# Subject: 100 K conductivity: add one half-shifted run

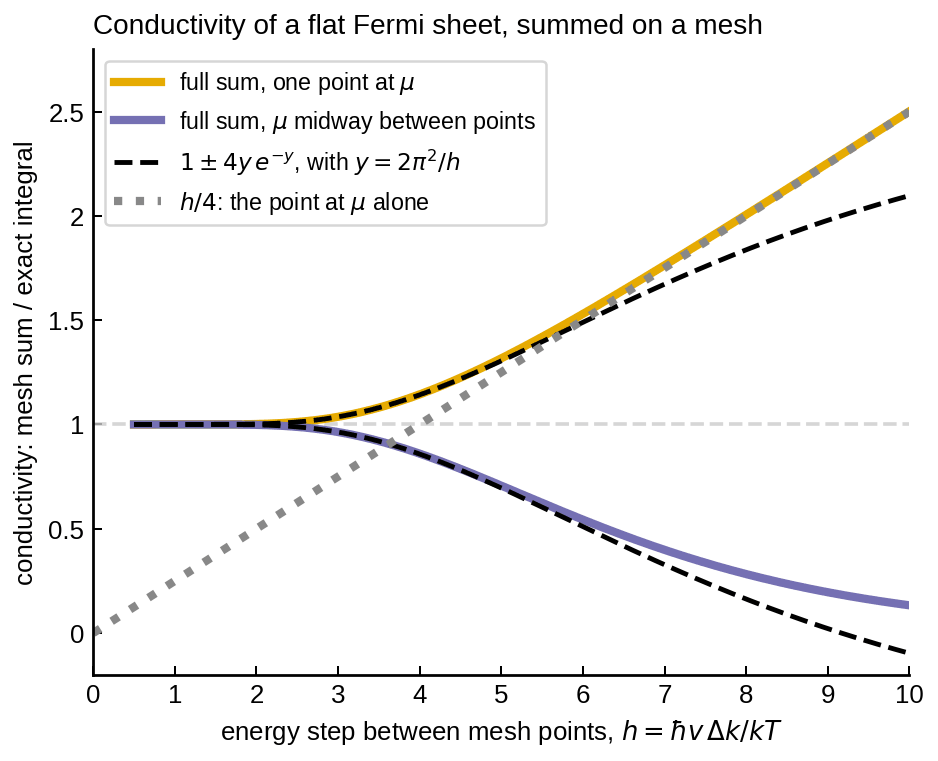

Hi Leilani,

You can keep the present mesh for the 100 K conductivity if you add a second run, shifted by half a step along the normal of the flat Fermi sheet. Average the two conductivities, with $\mu$ the same in both. That meets your 5% tolerance; one run alone doesn't.

The figure is a model sum for a flat sheet facing a mesh axis, with constant velocity $v$ across the thermal window and no interpolation or smearing. With $\hbar v = 8.73$ eV Å and your spacing $\Delta k = 0.0059$ Å⁻¹, neighbouring points are about 52 meV apart, so $h \approx 600\ \text{K}/T$. Your 300 K run sits at $h = 2$, and 100 K puts you at $h = 6$.

## The error after averaging

At $h = 6$ the yellow curve stands near 1.53. Read the blue curve at the same place and take the mean of the two. Each run is off by roughly half the true conductivity, but in opposite directions, and the mean comes out only about 4% high.

You can check this on the same plot: the yellow curve at $h = 3$ has the height of your mean. The two meshes interleave into one with half the step, so the agreement is exact. If $\mu$ falls elsewhere between the points, the averaged result lies between the yellow and blue values at $h = 3$.

For any other tolerance, find the largest $h$ at which both solid curves are still inside it. The lowest usable temperature is then $600\ \text{K}/h$ for one run and $300\ \text{K}/h$ for the averaged pair.

## What a single run would do on cooling

To the right of $h = 6$, yellow settles onto the dotted line, where the point at $\mu$ carries nearly the whole sum. That line is proportional to $h$, hence to $1/T$. With a constant relaxation time, a single run with a point at $\mu$ would therefore give a resistivity falling in proportion to $T$, much like phonon scattering, though the model contains none. The half-shifted run exposes this at once, because blue goes the other way.

Please don't take the thermopower from the averaged pair. It is a small remainder of two nearly cancelling contributions from either side of $\mu$, and needs a much finer step. On curved parts of the surface the conductivity errors partly cancel between mesh lines, so the flat sheet is the cautious case.

Best,
Tomasz